\section{Scaling law of the Thomas--Fermi repulsion: N$_2$ mapped onto P$_2$}

\subsection{Problem}

\paragraph{Model.}
Two fixed nuclei A and B, each of atomic number $Z$, lie at $\mathbf R_A=-\tfrac12R\,\hat{\mathbf z}$ and $\mathbf R_B=+\tfrac12R\,\hat{\mathbf z}$ and share $2Z$ electrons. The electrons are described by the nonrelativistic, spin-unpolarised Thomas--Fermi (TF) functional, without exchange, correlation or gradient terms. Formulas are written in Hartree atomic units unless units are shown: lengths are in $a_0=0.52918$~\AA, energies in $E_h=27.211$~eV and forces in $E_h/a_0$, and two unit charges a distance $r$ apart have the energy $1/r$. For an electron number density $\rho\ge0$ the kinetic and potential energies are
\begin{equation}
T[\rho]=c_F\int\rho^{5/3}\,d^3r,\qquad c_F=\frac{3}{10}\,(3\pi^2)^{2/3},
\label{eq:T}
\end{equation}
\begin{equation}
V[\rho]=-\sum_{K=A,B}\int\frac{Z\rho(\mathbf r)}{|\mathbf r-\mathbf R_K|}\,d^3r
+\frac12\iint\frac{\rho(\mathbf r)\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'
+\frac{Z^2}{R}.
\label{eq:V}
\end{equation}
The molecular energy $E(Z,R)$ is the minimum of $T+V$ under the condition $\int\rho\,d^3r=2Z$. The atomic energy $E_{\rm at}(Z)$ is the corresponding minimum for one nucleus and $Z$ electrons, and $Z$ is treated as a continuous positive parameter. The interaction energy and the force are
\begin{equation}
\Delta E(Z,R)=E(Z,R)-2E_{\rm at}(Z),\qquad F(Z,R)=-\frac{\partial\Delta E}{\partial R},
\label{eq:def}
\end{equation}
so that $F>0$ means repulsion. The differences $\Delta T$ and $\Delta V$ are defined in the same way as $\Delta E$, with the nuclear repulsion included in $\Delta V$. The names N$_2$ and P$_2$ denote this model with $Z_{\rm N}=7$ and $Z_{\rm P}=15$.

\paragraph{Premises.}
The following standard results of TF theory for neutral systems may be used.
\begin{enumerate}
\item[(i)] The minimising density exists and is unique, and its chemical potential is zero. The energy is differentiable for $R>0$, and the Hellmann--Feynman theorem holds: $F$ is the $z$ component of the electrostatic force on nucleus B.
\item[(ii)] As $R\to\infty$, $\Delta E\to0$. As $R\to0$, $T$ and $V-Z^2/R$ tend to the kinetic and potential energies of the neutral united atom of nuclear charge $2Z$.
\item[(iii)] The total electrostatic potential is positive. Far from a neutral atom or molecule, this potential and its gradient approach those of the spherical power-law solution of the TF equation (Sommerfeld's solution).
\end{enumerate}
The independence of the long-range interaction from the nuclear charge is taken as a further premise, in the following form.
\begin{enumerate}
\item[(iv)] At fixed $R$, the force $F(Z,R)$ tends to a finite limit as $Z\to\infty$.
\end{enumerate}

\paragraph{Data.}
The TF energy of the neutral atom with $Z=1$ is given as $\varepsilon_1E_h$, with $\varepsilon_1=-0.7687$. The N$_2$ curve is represented by the three points below. Their energies and forces are assumed round values of a model curve; they are neither measured nor obtained by minimising the functional, and the numbers derived from them belong to this model curve.
\begin{center}
\begin{tabular}{cccc}
\hline
Point & $R_{\rm N}$ (\AA) & $\Delta E_{\rm N}$ (eV) & $F_{\rm N}$ (eV/\AA)\\
\hline
1 & $0.5$ & $200$ & $900$\\
2 & $1.0$ & $30$ & $80$\\
3 & $2.0$ & $3$ & $5$\\
\hline
\end{tabular}
\end{center}

\paragraph{Tasks.}
\begin{enumerate}
\item[(a)] Show that $\Delta E=Z^{7/3}g(Z^{1/3}R)$, with the same function $g$ for every $Z$.
\item[(b)] Map the three N$_2$ points onto the P$_2$ curve.
\item[(c)] Prove that the interaction is repulsive at every separation.
\item[(d)] Split $\Delta E$ into $\Delta T$ and $\Delta V$ at each point, for both molecules.
\item[(e)] Find the behaviour of both curves as $R\to0$.
\item[(f)] Show that $\Delta E\sim C/R^7$ as $R\to\infty$, give a positive lower bound on $C$, and find $\Delta T$ and $\Delta V$ in this limit.
\item[(g)] Compare the two curves at equal separation.
\end{enumerate}

\subsection{Solution}

\paragraph{(a) The scaling law.}
Let $\rho_1$ be any admissible density for two nuclei of unit charge a distance $x$ apart, so that $\int\rho_1\,d^3r=2$, and let $T_1$ and $V_1$ be its energies. For a number $k>0$ put
\begin{equation}
\rho(\mathbf r)=Zk^3\rho_1(k\mathbf r),\qquad R=\frac{x}{k},
\label{eq:map}
\end{equation}
and give both nuclei the charge $Z$. The substitution $\mathbf r_1=k\mathbf r$ shows that $\rho$ holds $2Z$ electrons. In Eq.~\eqref{eq:T} the integrand gains the factor $(Zk^3)^{5/3}$ and the volume element the factor $k^{-3}$. Each of the three terms of Eq.~\eqref{eq:V} is a product of two charges, each multiplied by $Z$, over a distance, which is divided by $k$. Hence
\begin{equation}
T[\rho]=Z^{5/3}k^2\,T_1,\qquad V[\rho]=Z^2k\,V_1 .
\label{eq:TVscale}
\end{equation}
The two prefactors are equal when $k=Z^{1/3}$, and their common value is then $Z^{7/3}$. With this choice, Eq.~\eqref{eq:map} is a one-to-one correspondence between the admissible densities of the two problems that multiplies the total energy by a positive constant. It therefore carries the minimiser into the minimiser, and $E(Z,R)=Z^{7/3}E(1,Z^{1/3}R)$. The same argument for one nucleus gives $E_{\rm at}(Z)=\varepsilon_1Z^{7/3}$. Define the dimensionless functions $g(x)=E(1,x)-2\varepsilon_1$ and $f(x)=-g'(x)$. Subtraction of the atomic energies and differentiation give, with the units restored,
\begin{equation}
\Delta E=E_h\,Z^{7/3}g(x),\qquad
F=\frac{E_h}{a_0}\,Z^{8/3}f(x),\qquad
x=\frac{Z^{1/3}R}{a_0}.
\label{eq:law}
\end{equation}
By Eq.~\eqref{eq:TVscale}, $\Delta T$ and $\Delta V$ are each equal to $Z^{7/3}$ times a function of $x$ as well.

\paragraph{(b) From N$_2$ to P$_2$.}
Points of the two curves correspond when they have the same $x$. With
\begin{equation}
\kappa=\left(\frac{Z_{\rm P}}{Z_{\rm N}}\right)^{1/3}=1.289,
\end{equation}
Eq.~\eqref{eq:law} relates corresponding points by
\begin{equation}
R_{\rm P}=\frac{R_{\rm N}}{\kappa},\qquad
\Delta E_{\rm P}=\kappa^7\,\Delta E_{\rm N},\qquad
F_{\rm P}=\kappa^8F_{\rm N},
\label{eq:NP}
\end{equation}
where $\kappa^7=5.920$ and $\kappa^8=7.632$. The length scale $a_0Z^{-1/3}$ is $0.2766$~\AA\ for nitrogen and $0.2146$~\AA\ for phosphorus. The energy scale $E_hZ^{7/3}$ is $2551$~eV for nitrogen and $1.510 \times 10^{4}$~eV for phosphorus. For point 2 the reduced coordinates are
\begin{equation}
x=\frac{1.0\ \mbox{\AA}}{0.2766\ \mbox{\AA}}=3.61,\qquad
g=\frac{30\ \mathrm{eV}}{2551\ \mathrm{eV}}=0.0118,
\end{equation}
and its image on the P$_2$ curve is
\begin{equation}
\begin{aligned}
R_{\rm P}&=(1.0\ \mbox{\AA})/1.289=0.776\ \mbox{\AA},\\
\Delta E_{\rm P}&=5.920\times 30\ \mathrm{eV}=178\ \mathrm{eV},\\
F_{\rm P}&=7.632\times 80\ \mathrm{eV}/\mbox{\AA}=611\ \mathrm{eV}/\mbox{\AA}.
\end{aligned}
\end{equation}
The same steps give all three points; the columns $x$ and $g$ are common to both molecules.
\begin{center}
\begin{tabular}{cccccc}
\hline
Point & $x$ & $g$ & $R_{\rm P}$ (\AA) & $\Delta E_{\rm P}$ (eV) & $F_{\rm P}$ (eV/\AA)\\
\hline
1 & $1.81$ & $0.0784$ & $0.388$ & $1180$ & $6870$\\
2 & $3.61$ & $0.0118$ & $0.776$ & $178$ & $611$\\
3 & $7.23$ & $0.00118$ & $1.55$ & $17.8$ & $38.2$\\
\hline
\end{tabular}
\end{center}
Equation~\eqref{eq:NP} leaves the product $R^7\Delta E$ unchanged. In the plane of $\ln R$ and $\ln\Delta E$ the P$_2$ curve is thus the N$_2$ curve translated along a line of slope $-7$.

Each P$_2$ point lies above and to the left of its N$_2$ partner, displaced by the same step: $R$ is divided by $\kappa=1.289$ and $\Delta E$ is multiplied by $\kappa^7=5.920$. The figure shows, on logarithmic axes, the three assumed points for $Z_{\rm N}=7$ and their images for $Z_{\rm P}=15$. The straight lines of constant $R^7\Delta E$ are the paths along which the points move as $Z$ changes at fixed $x$; the points of either molecule fall less steeply with $R$ than these lines do.

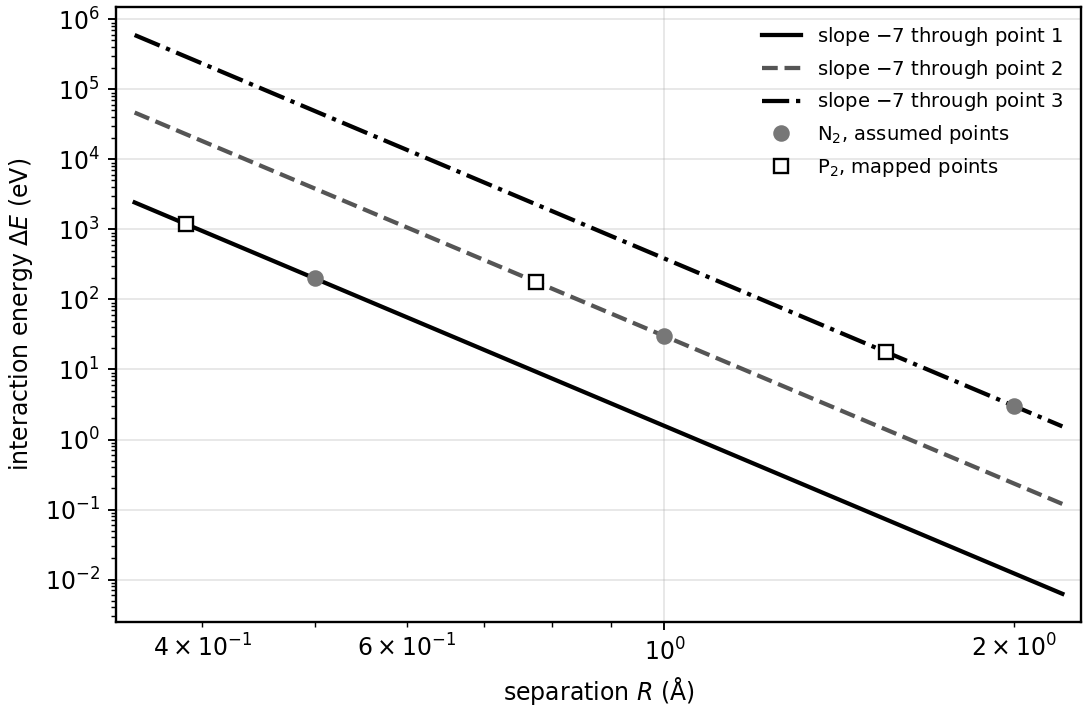

\paragraph{(c) The sign of the force.}
Let $\phi$ be the electrostatic potential of the nuclei and the electrons, so that an electron has the potential energy $-\phi$. At zero chemical potential, variation of $T+V$ gives $\tfrac53c_F\rho^{2/3}=\phi$. Together with Poisson's equation this is the TF equation, valid away from the nuclei:
\begin{equation}
\rho=\frac{(2\phi)^{3/2}}{3\pi^2},\qquad
\nabla^2\phi=4\pi\rho=\frac{8\sqrt2}{3\pi}\,\phi^{3/2}.
\label{eq:TF}
\end{equation}
The pressure of the electron gas is
\begin{equation}
p(\phi)=\frac23c_F\rho^{5/3}=\frac{(2\phi)^{5/2}}{15\pi^2},
\qquad \frac{dp}{d\phi}=\rho .
\label{eq:p}
\end{equation}
Combine it with the Maxwell stress into the momentum flux tensor
\begin{equation}
\Pi_{ij}=p\,\delta_{ij}-\frac{1}{4\pi}\left(\partial_i\phi\,\partial_j\phi-\frac12\delta_{ij}|\nabla\phi|^2\right).
\label{eq:Pi}
\end{equation}
With summation over repeated indices, Eqs.~\eqref{eq:TF} and \eqref{eq:p} give
\begin{equation}
\partial_j\Pi_{ij}=\left(\rho-\frac{\nabla^2\phi}{4\pi}\right)\partial_i\phi=0
\end{equation}
away from the nuclei. Apply the divergence theorem to $\Pi_{zj}$ in the half-space $z>0$, from which a small ball of radius $s$ around B has been removed. The boundary has three parts.

\emph{The surface at infinity.} A power law $\phi=S/r^m$ solves Eq.~\eqref{eq:TF} if $m+2=3m/2$, that is $m=4$, and if $12S=(8\sqrt2/3\pi)S^{3/2}$. By premise (iii), therefore,
\begin{equation}
\phi\sim\frac{S}{r^4},\qquad S=\frac{81\pi^2}{8}\qquad(r\to\infty),
\label{eq:Somm}
\end{equation}
where $\sim$ means that the ratio of the two sides tends to 1. The tensor $\Pi_{ij}$ falls as $r^{-10}$, and its flux through a large hemisphere tends to zero.

\emph{The small sphere.} Near B, write $\phi$ as a spherically symmetric part, with leading term $Z/|\mathbf r-\mathbf R_B|$, plus a remainder $w$ with a continuous gradient. The spherical part by itself gives no net flux of $z$ momentum, by symmetry. The terms quadratic in $\nabla w$ and the anisotropic part of the pressure give fluxes that vanish as $s\to0$. The cross term of the Maxwell stress leaves a flux into the ball equal to $-Z\,\partial_zw(\mathbf R_B)$. This is the electrostatic force on B, which equals $F$ by premise (i).

\emph{The midplane.} The outward normal is $-\hat{\mathbf z}$, so the outward flux is $-\int\Pi_{zz}\,d\sigma$, with $d\sigma$ the element of area. The unique minimiser has the mirror symmetry of the nuclei, and hence $\partial_z\phi=0$ on this plane.

The three fluxes sum to zero, which gives
\begin{equation}
F=\int_{z=0}\left[p(\phi)+\frac{|\nabla\phi|^2}{8\pi}\right]d\sigma>0 .
\label{eq:force}
\end{equation}
Thus $f(x)>0$, and by premise (ii)
\begin{equation}
g(x)=\int_x^\infty f(x')\,dx'>0 .
\label{eq:gint}
\end{equation}
The interaction energy is positive and strictly decreasing for every $Z$. Neither N$_2$ nor P$_2$ is bound in the TF model; this is Teller's theorem for two equal nuclei.

\paragraph{(d) Kinetic and potential parts.}
Let $\rho$ be the minimiser at separation $R$, with energies $T$ and $V$. The density $\lambda^3\rho(\lambda\mathbf r)$ is admissible for the same nuclei at separation $R/\lambda$, and its energy there is $\lambda^2T+\lambda V$. By the minimum principle,
\begin{equation}
\lambda^2T+\lambda V-E(Z,R/\lambda)\ge0,
\end{equation}
with equality at $\lambda=1$. The derivative with respect to $\lambda$ vanishes at that point, which is the virial theorem
\begin{equation}
2T+V=-R\,\frac{\partial E}{\partial R}=RF .
\label{eq:virial}
\end{equation}
For a free atom the same argument gives $2T_{\rm at}+V_{\rm at}=0$, so that $T_{\rm at}=-E_{\rm at}$ and $V_{\rm at}=2E_{\rm at}$. Subtracting two atoms from Eq.~\eqref{eq:virial} leaves $2\Delta T+\Delta V=RF$. Together with $\Delta T+\Delta V=\Delta E$ this yields
\begin{equation}
\begin{aligned}
\Delta T&=RF-\Delta E=(n-1)\,\Delta E,\\
\Delta V&=2\Delta E-RF=(2-n)\,\Delta E,
\end{aligned}
\label{eq:split}
\end{equation}
where
\begin{equation}
n=\frac{RF}{\Delta E}=\frac{xf(x)}{g(x)}=-\frac{d\ln g}{d\ln x}
\label{eq:n}
\end{equation}
is the local exponent of the curve. Being a function of $x$, it has the same value at corresponding points of N$_2$ and P$_2$. For point 2 of N$_2$,
\begin{equation}
\begin{aligned}
RF&=1.0\ \mbox{\AA}\times 80\ \mathrm{eV}/\mbox{\AA}=80\ \mathrm{eV},\\
\Delta T&=80\ \mathrm{eV}-30\ \mathrm{eV}=50\ \mathrm{eV},\\
\Delta V&=2\times 30\ \mathrm{eV}-80\ \mathrm{eV}=-20\ \mathrm{eV}.
\end{aligned}
\end{equation}
The P$_2$ values are $\kappa^7$ times the N$_2$ values.
\begin{center}
\begin{tabular}{cccccc}
\hline
Point & $n$ & $\Delta T_{\rm N}$ (eV) & $\Delta V_{\rm N}$ (eV) & $\Delta T_{\rm P}$ (eV) & $\Delta V_{\rm P}$ (eV)\\
\hline
1 & $2.25$ & $250$ & $-50$ & $1480$ & $-296$\\
2 & $2.67$ & $50$ & $-20$ & $296$ & $-118$\\
3 & $3.33$ & $7$ & $-4$ & $41.4$ & $-23.7$\\
\hline
\end{tabular}
\end{center}
At all three model points $n>2$. The potential energy there lies below that of the free atoms, and $\Delta E$ is positive because the kinetic energy has risen by a larger amount.

\paragraph{(e) Short distances.}
By premise (ii), $E-Z^2/R$ tends to $E_{\rm at}(2Z)=2^{7/3}\varepsilon_1Z^{7/3}$ as $R\to0$. For $Z=1$ this means
\begin{equation}
g(x)=\frac1x-D+o(1),\qquad D=-\left(2^{7/3}-2\right)\varepsilon_1=2.337,
\label{eq:small}
\end{equation}
where $o(1)$ denotes terms that vanish as $x\to0$. Inserted into Eq.~\eqref{eq:law}, the term $1/x$ returns the bare nuclear repulsion $Z^2E_ha_0/R$, and the constant gives the shift $-DZ^{7/3}E_h$. In numbers,
\begin{equation}
\begin{aligned}
\Delta E_{\rm N}&=\frac{706\ \mathrm{eV}\,\mbox{\AA}}{R}-5960\ \mathrm{eV}+o(1),\\
\Delta E_{\rm P}&=\frac{3240\ \mathrm{eV}\,\mbox{\AA}}{R}-3.53 \times 10^{4}\ \mathrm{eV}+o(1).
\end{aligned}
\end{equation}
The relations $T_{\rm at}=-E_{\rm at}$ and $V_{\rm at}=2E_{\rm at}$, applied to the united atom and to the separate atoms, give
\begin{equation}
\Delta T=DZ^{7/3}+o(1),\qquad \Delta V=\frac{Z^2}{R}-2DZ^{7/3}+o(1).
\end{equation}
The kinetic part stays finite while the potential part diverges. Hence $\Delta T/\Delta E\to0$, $\Delta V/\Delta E\to1$ and $n\to1$: in this limit the repulsion is potential energy.

\paragraph{(f) Long distances.}
Eliminating $Z=(x/R)^3$ from Eq.~\eqref{eq:law} gives, in atomic units,
\begin{equation}
\Delta E=\frac{x^7g(x)}{R^7},\qquad F=\frac{x^8f(x)}{R^8}.
\label{eq:elim}
\end{equation}
At fixed $R$, the limit $Z\to\infty$ is the limit $x\to\infty$. Premise (iv) therefore states that $x^8f(x)$ tends to a finite constant, which we call $7C$. It is independent of $Z$ because the function $f$ is. Equation~\eqref{eq:gint} then gives $x^7g(x)\to C$. The limit $x\to\infty$ is also reached by letting $R\to\infty$ at fixed $Z$, so that for every $Z$
\begin{equation}
R^8F\to7C,\qquad R^7\Delta E\to C\qquad(R\to\infty).
\label{eq:limits}
\end{equation}

Part (c) implies $C\ge0$. To exclude $C=0$, compare $\phi$ with the potential $\phi_{\rm at}$ of a free neutral atom centred at B. In the difference $u=\phi-\phi_{\rm at}$ the nuclear singularities at B cancel; $u$ tends to $+\infty$ at A and to zero at infinity. Suppose that $u<0$ in some region. The density in Eq.~\eqref{eq:TF} increases with the potential, so $\nabla^2u=4\pi(\rho-\rho_{\rm at})<0$ there. A superharmonic function that vanishes on the boundary of a region and at infinity cannot be negative inside it. The region is therefore empty, and $\phi\ge\phi_{\rm at}$ everywhere.

Now drop the non-negative gradient term in Eq.~\eqref{eq:force} and replace $p(\phi)$ by the lower bound $p(\phi_{\rm at})$. On the midplane the distance $r$ from B runs from $R/2$ to infinity, and $d\sigma=2\pi r\,dr$. Thus
\begin{equation}
F\ge2\pi\int_{R/2}^\infty p\bigl(\phi_{\rm at}(r)\bigr)\,r\,dr .
\label{eq:bound}
\end{equation}
As $R\to\infty$, Eq.~\eqref{eq:Somm} applies over the whole range of integration. Since $2S=(9\pi/2)^2$,
\begin{equation}
p\!\left(\frac{S}{r^4}\right)=\frac{3^9\pi^3}{160\,r^{10}},\qquad
2\pi\int_{R/2}^\infty\frac{3^9\pi^3}{160\,r^{9}}\,dr=\frac{2\cdot3^9\pi^4}{5R^8}.
\end{equation}
Comparison with Eq.~\eqref{eq:limits} gives, with the units restored,
\begin{equation}
\begin{aligned}
C\ge C_0&=\frac{2\cdot3^9\pi^4}{35}\,E_ha_0^7=1.10 \times 10^{5}\,E_ha_0^7\\
&=3.46 \times 10^{4}\ \mathrm{eV}\,\mbox{\AA}^7 .
\end{aligned}
\label{eq:C0}
\end{equation}
This bound does not use the assumed points. Because $C>0$, the two limits in Eq.~\eqref{eq:limits} may be divided, which shows that $n\to7$. Equation~\eqref{eq:split} then gives
\begin{equation}
\Delta E\sim\frac{C}{R^7},\qquad
\Delta T\sim6\,\Delta E,\qquad
\Delta V\sim-5\,\Delta E\qquad(R\to\infty),
\label{eq:tail}
\end{equation}
with the same positive $C$ for N$_2$ and P$_2$. The long-range repulsion is kinetic in origin: the kinetic energy rises by $6C/R^7$, and the fall of the potential energy cancels five sixths of that rise.

The outermost model point has $R^7\Delta E=384$~eV\,\AA$^7$ for both molecules. This is the fraction $0.011$ of $C_0$, and the local exponent there is $3.33$, less than half of 7. That point therefore lies outside the range in which Eq.~\eqref{eq:tail} describes the curve.

\paragraph{(g) The two curves at equal separation.}
With $x=Z_{\rm N}^{1/3}R/a_0$, Eq.~\eqref{eq:law} gives
\begin{equation}
\frac{\Delta E_{\rm P}(R)}{\Delta E_{\rm N}(R)}=\kappa^7\,\frac{g(\kappa x)}{g(x)} .
\label{eq:ratio}
\end{equation}
As $R\to0$, $g\sim1/x$ and the ratio tends to $\kappa^6=(Z_{\rm P}/Z_{\rm N})^2=4.59$, the ratio of the nuclear repulsions. As $R\to\infty$, $g\sim C/x^7$ and the ratio tends to 1. Between these limits, logarithmic differentiation of Eq.~\eqref{eq:law} and use of Eq.~\eqref{eq:n} give the sensitivity to the nuclear charge,
\begin{equation}
\left(\frac{\partial\ln\Delta E}{\partial\ln Z}\right)_R=\frac{7-n}{3}.
\end{equation}
It equals $1.58$, $1.44$ and $1.22$ at the three model points. It tends to 2 at short distances, where $n\to1$, and to 0 at long distances, where $n\to7$ and the mapping of Eq.~\eqref{eq:NP} carries the common tail $C/R^7$ into itself.